# Series resistance and false conductance in a frozen-out silicon capacitor

A resistor in series with a metal–oxide–silicon capacitor dissipates power, and an admittance meter reports that power as a conductance. The conductance method reads interface traps from the same quantity. This guide derives how to remove the resistor from the reading, and what it adds to the trap signal when it is left in. At each **Predict**, cover the lines below and write down your answer before going on.

## 1. Circuit and conventions

The small-signal response is linear and periodic at angular frequency $\omega$. Phasors vary as $e^{j\omega t}$, so a capacitance $C$ has admittance $j\omega C$. All quantities are totals for the device: ohms, siemens and farads, not values per unit area.

- The meter reports a parallel pair, $Y_m=G_m+j\omega C_m$.
- The capacitor without the resistor has $Y_c=G_c+j\omega C_c$.
- A real resistance $R_s$ carries the same current as the capacitor.
- Inside the capacitor, the oxide capacitance $C_{ox}$ is in series with the silicon admittance $Y_p=G_p+j\omega C_p$. Traps contribute to $G_p$ and $C_p$. Without traps, $G_p=0$ and $C_p=C_s$, the depletion capacitance.

Two abbreviations shorten the algebra:

$$M=G_m^2+\omega^2C_m^2,\qquad a=G_m-MR_s .$$

In accumulation the readings are $G_{ma}$ and $C_{ma}$. There the capacitor is taken as lossless, with capacitance $C_{ox}$.

## 2. Why freeze-out matters

Take a p-type silicon wafer at 50 K. The model assumes an acceptor density $N_A$ of 10¹⁵ cm⁻³, an acceptor level $E_A$ at 45 meV above the valence band edge, a degeneracy factor $g$ of 4, an effective valence-band density of states $N_V$ of 2 × 10¹⁸ cm⁻³ and a hole mobility $\mu$ of 5000 cm²/(V s). There are no compensating donors, and the holes obey Boltzmann statistics.

In the neutral bulk the hole density $p$ equals the density of ionised acceptors:

$$p=\frac{N_A}{1+p/p_1},\qquad p_1=\frac{N_V}{g}\,e^{-E_A/k_BT}.$$

**Predict.** What kind of equation is this for $p$, and which root is physical?

It is the quadratic $p^2/p_1+p-N_A=0$. Its positive root is

$$p=\frac{p_1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).$$

The model gives $p$ = 1.14 × 10¹⁴ cm⁻³. Full ionisation would give a density larger by a factor 8.80.

Let the current flow uniformly through an area $A$ of 0.1 mm² and a neutral thickness $L$ of 0.5 mm, to an ohmic back contact without resistance of its own. With resistivity $\rho=1/(q\mu p)$,

$$R_s=\frac{\rho L}{A},$$

which is 549 Ω. At fixed mobility, freeze-out has raised $R_s$ by the same factor $N_A/p$.

## 3. First derivation: complex impedances

### Finding the resistor

**Predict.** Elements in series add impedances. In accumulation, which part of the measured impedance contains $R_s$ alone?

The impedance is

$$\frac{1}{Y_{ma}}=R_s+\frac{1}{j\omega C_{ox}} .$$

The second term is imaginary, so $R_s$ is the real part. Since $1/Y_{ma}=Y_{ma}^*/|Y_{ma}|^2$,

$$\boxed{R_s=\frac{G_{ma}}{G_{ma}^2+\omega^2C_{ma}^2}}$$

The imaginary part gives the oxide capacitance:

$$C_{ox}=C_{ma}\left[1+\left(\frac{G_{ma}}{\omega C_{ma}}\right)^2\right].$$

With $R_s>0$, the reading $C_{ma}$ therefore lies below $C_{ox}$.

### Removing it at another bias

Now bias the device into depletion and keep the same $R_s$. Subtracting impedances gives

$$\frac{1}{Y_c}=\frac{1}{Y_m}-R_s\quad\Longrightarrow\quad Y_c=\frac{Y_m}{1-R_sY_m}.$$

**Predict.** By what should you multiply numerator and denominator so that $M$ appears at once?

Use $Y_m^*$. Because $Y_mY_m^*=M$,

$$Y_c=\frac{M}{Y_m^*-R_sM}=\frac{M}{a-j\omega C_m}=\frac{M(a+j\omega C_m)}{a^2+\omega^2C_m^2}.$$

The real and imaginary parts are

$$\boxed{G_c=\frac{Ma}{a^2+\omega^2C_m^2},\qquad C_c=\frac{MC_m}{a^2+\omega^2C_m^2}}$$

Setting $R_s=0$ makes $a=G_m$ and returns the readings unchanged.

### Removing the oxide

The trap signal is $G_p/\omega$, so the oxide impedance must be subtracted too:

$$Y_p=\frac{j\omega C_{ox}Y_c}{j\omega C_{ox}-Y_c}.$$

Multiply numerator and denominator by the conjugate of the denominator, $-j\omega C_{ox}-Y_c^*$. The numerator becomes $\omega^2C_{ox}^2Y_c-j\omega C_{ox}|Y_c|^2$, whose real part is $\omega^2C_{ox}^2G_c$. Hence

$$\frac{G_p}{\omega}=\frac{\omega C_{ox}^2G_c}{G_c^2+\omega^2(C_{ox}-C_c)^2}.$$

### Leaving the resistor in

Suppose $G_m$ and $C_m$ are put into the last formula in place of $G_c$ and $C_c$, with the correct $C_{ox}$.

**Predict.** Which circuit does the result describe?

The oxide has been subtracted and the resistor has not. What remains is $R_s$ in series with $Y_p$, an apparent admittance

$$Y_p'=\frac{Y_p}{1+R_sY_p}.$$

Write $N=G_p^2+\omega^2C_p^2$ and multiply numerator and denominator by $1+R_sY_p^*$. The real part is

$$G_p'=\frac{G_p+R_sN}{1+2R_sG_p+R_s^2N}.$$

To first order in $R_s$, the numerator adds $R_sN$ and the denominator takes away $2R_sG_p^2$. Therefore

$$\boxed{\frac{G_p'}{\omega}\simeq\frac{G_p}{\omega}+\omega R_s\left[C_p^2-\left(\frac{G_p}{\omega}\right)^2\right]}$$

When $G_p/\omega\ll C_p$ and the traps change $C_p$ little from $C_s$, the added term is $\omega R_sC_s^2$. Without traps, the form valid at any $R_s$ is

$$\frac{G_p'}{\omega}=\frac{\omega R_sC_s^2}{1+(\omega R_sC_s)^2}.$$

## 4. Second derivation: averages over a period

This route uses real functions of time and no complex numbers. Let $\theta=\omega t$, and let angle brackets denote the average over one period. A voltage $v=V\cos\theta$ across a parallel pair $G,C$ drives the current

$$i=V(G\cos\theta-\omega C\sin\theta).$$

**Predict.** The average $\langle iv\rangle$ picks out $G$. Which average picks out $C$?

Replace $v$ by its derivative $v'=dv/d\theta=-V\sin\theta$. Since $\langle\cos^2\theta\rangle=\langle\sin^2\theta\rangle=\tfrac12$ and $\langle\sin\theta\cos\theta\rangle=0$,

$$\langle iv\rangle=\tfrac12V^2G,\qquad\langle iv'\rangle=\tfrac12V^2\omega C,\qquad\langle i^2\rangle=\tfrac12V^2(G^2+\omega^2C^2).$$

A shift of the time origin leaves these averages unchanged, so they hold for the whole device and for the capacitor alone.

### Two balances and one shared current

Let $V_m$ and $V_c$ be the voltage amplitudes across the whole device and across the capacitor. At every instant $v_m=v_c+R_si$. Multiply by $i$ and average:

$$V_m^2G_m=V_c^2G_c+R_sV_m^2M .$$

This is the power balance. Define $r=V_c^2/V_m^2$; then the balance reads $a=rG_c$. The quantity $a$ is thus the measured conductance less the share dissipated in the resistor.

**Predict.** What does the resistor contribute to $\langle iv'\rangle$?

Its contribution is $R_s\langle ii'\rangle=\tfrac12R_s\langle(i^2)'\rangle$. The average of the derivative of a periodic function is zero, so the resistor contributes nothing. The second balance is

$$C_m=rC_c .$$

The same current flows in both elements, so equating the two expressions for $\langle i^2\rangle$ gives

$$M=r\,(G_c^2+\omega^2C_c^2)=\frac{a^2+\omega^2C_m^2}{r}.$$

Thus $r=(a^2+\omega^2C_m^2)/M$. Dividing $a$ and $C_m$ by $r$ yields

$$G_c=\frac{Ma}{a^2+\omega^2C_m^2},\qquad C_c=\frac{MC_m}{a^2+\omega^2C_m^2}.$$

In accumulation $G_c=0$, so $a=0$. That condition reads $G_{ma}=R_s(G_{ma}^2+\omega^2C_{ma}^2)$, which gives the boxed formula for $R_s$.

### The false conductance as misassigned power

An analysis that omits the resistor assigns to the silicon the voltage $v'_p=v_p+R_si$. Here the prime on $v'_p$ marks the apparent voltage, not a derivative. Let $V_p$ and $V'_p$ be the amplitudes of the true and apparent voltages.

**Predict.** The power assigned to the silicon has two parts. What are they?

They are its own loss and the loss in the resistor:

$$V_p'^2G_p'=V_p^2(G_p+R_sN).$$

The amplitude follows by squaring the apparent voltage and averaging:

$$V_p'^2=V_p^2\,(1+2R_sG_p+R_s^2N).$$

Their quotient is the formula for $G_p'$ found from impedances, and the same expansion gives the boxed first-order shift. For a trap-free device the whole of $G_p'$ is power lost in the resistor.

## 5. What each route assumes

Both routes need a linear periodic response, one current through all series elements, and the same $R_s$ in accumulation and depletion. Both take the accumulated capacitor as lossless. The formula for $C_{ox}$ further requires that the accumulation layer add no series capacitance of its own.

**The impedance route** assumes that impedances add at the frequency used. It still works if the series element is a known complex impedance $Z_s(\omega)$: put $Z_s$ for $R_s$ in $Y_c=Y_m/(1-R_sY_m)$. The split into the real expressions with $a$ requires a real $R_s$.

**The averaging route** assumes from the start that the resistor voltage is $R_si$ at each instant. This removes the resistor from the second balance. It also needs a nonzero current, so that the ratio $r$ is defined.

**Predict.** If the oxide leaks in accumulation with a parallel conductance $G_t>0$, is the extracted $R_s$ too large or too small?

The real part of the impedance becomes $R_s+G_t/(G_t^2+\omega^2C_{ox}^2)$, so the extracted value is too large.

## 6. A worked reading

Let the frequency be 1 MHz. The model assumes an oxide capacitance of 100 pF and a depletion width $W$ of 500 nm. The static dielectric constant of silicon is 11.7 (300 K, listed by Ioffe Institute), and the model keeps this value at 50 K. With permittivity $\varepsilon$, the depletion capacitance $C_s=\varepsilon A/W$ is 20.7 pF. The charge at the depletion edge is assumed to follow the signal.

One trap level is represented by a capacitance $C_{it}$ in series with a resistance, with time constant $\tau$; this branch lies in parallel with $C_s$. Its admittance is $j\omega C_{it}/(1+j\omega\tau)$, so

$$\frac{G_p}{\omega}=\frac{C_{it}\,\omega\tau}{1+(\omega\tau)^2},\qquad C_p=C_s+\frac{C_{it}}{1+(\omega\tau)^2}.$$

The assumed values are $C_{it}$ = 2 pF and $\tau$ = 500 ns.

The series circuit has impedance $R-jX$ with $R=R_s+G_p/N$ and $X=1/(\omega C_{ox})+\omega C_p/N$. Its inverse supplies the synthetic readings $G_m=R/(R^2+X^2)$ and $\omega C_m=X/(R^2+X^2)$. In accumulation, $R=R_s$ and $X=1/(\omega C_{ox})$.

| Quantity | Value in pF |
|---|---|
| $G_{ma}/\omega$ | 30.84 |
| $C_{ma}$ | 89.35 |
| $G_m/\omega$ | 1.419 |
| $C_m$ | 17.18 |

**Step 1.** The accumulation pair returns $R_s$ = 549 Ω and $C_{ox}$ = 100 pF.

**Step 2.** The depletion pair gives $a/\omega$ = 0.393 pF. The corrected values are $G_c/\omega$ = 0.395 pF and $C_c$ = 17.3 pF.

**Step 3.** Removing the oxide gives $G_p/\omega$ = 0.578 pF, the value put into the model.

**Predict.** Without step 2, will the answer be mostly trap signal or mostly resistor?

The uncorrected value is 2.07 pF. The resistor has added 1.49 pF, more than twice the true signal. The first-order formula predicts a total of 2.09 pF, within 2 percent of the uncorrected value.

### Too much correction

**Predict.** What happens to $G_c$ if you insert too large an $R_s$?

The sign of $G_c$ is the sign of $a$. It turns negative when $R_s>G_m/M$, which here is 760 Ω. A passive capacitor has $G_c\ge0$, so a negative result shows that the readings and the inserted $R_s$ do not fit the circuit.

## 7. A resistor that imitates a trap level

Put $x=\omega R_sC_s$. The trap-free false signal is $C_sx/(1+x^2)$.

**Predict.** Where is its maximum, and which trap would produce the same curve?

The derivative is proportional to $1-x^2$, so the maximum lies at $x=1$ and has height $C_s/2$. Comparison with the trap formula shows the curve of a level with $C_{it}=C_s$ and $\tau=R_sC_s$. In the model this false peak lies at 14.0 MHz and is 10.4 pF high. The true trap peak is 1.00 pF high.

Compared with the true trap signal $G_p/\omega$, the uncorrected signal $G_p'/\omega$ is larger at every frequency plotted, and the trap peak survives only as a shoulder on the rise to the false peak. The curves are drawn against frequency for fixed $R_s$ = 549 Ω, $C_s$ = 20.7 pF, $C_{it}$ = 2 pF and $\tau$ = 500 ns. Towards high frequency the uncorrected signal merges with the trap-free curve, which the resistor produces alone.

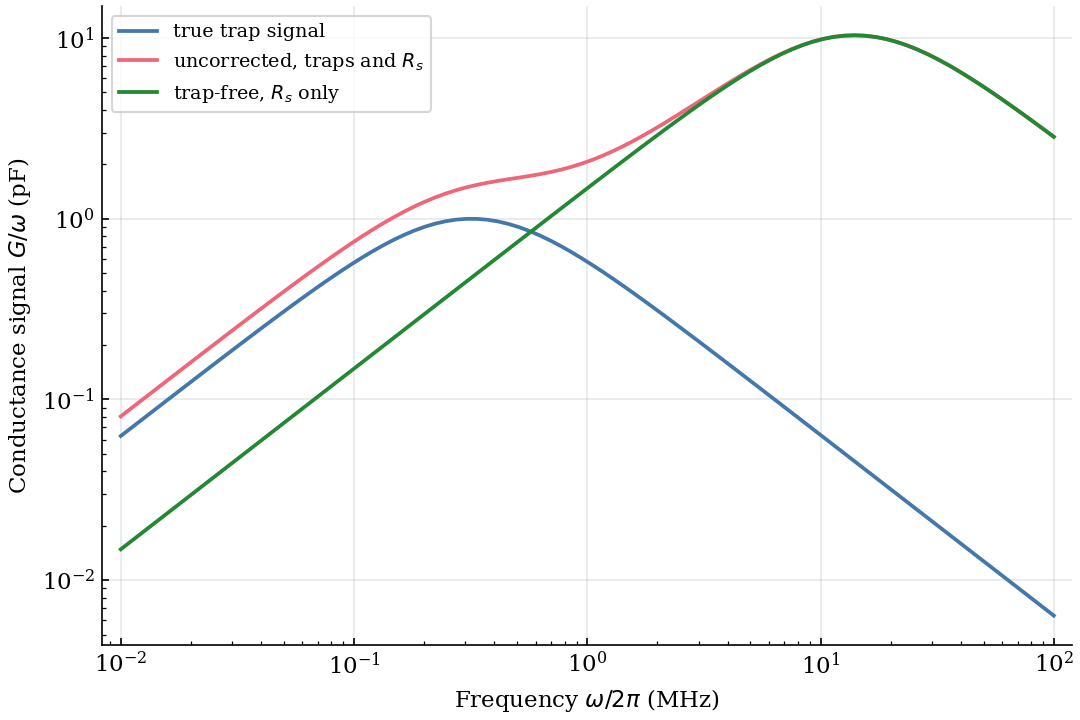

The capacitance tells the two apart. The imaginary part of $Y_p'$ gives the trap-free apparent capacitance $C_s/(1+x^2)$, which tends to zero at high frequency. With the trap branch and no series resistance, $C_p$ tends to $C_s$ instead.

**Predict.** Does a smaller electrode shift the false peak?

In this geometry $R_s\propto1/A$ and $C_s\propto A$, so the area cancels:

$$R_sC_s=\rho\varepsilon\,\frac{L}{W}.$$

The peak stays where it is, and its height scales with $A$.

This relation also checks the assumption of a real $R_s$. The neutral bulk carries displacement current as well, and its impedance is $R_s/(1+j\omega\rho\varepsilon)$. It differs from $R_s$ by a fraction smaller than $\omega\rho\varepsilon$. At the false peak that bound equals $W/L$, here 0.00100; at the frequency of the worked reading it is 7.15 × 10⁻⁵. Freeze-out raises $\rho$, which moves the false peak to lower frequency while leaving the bound at the peak equal to $W/L$.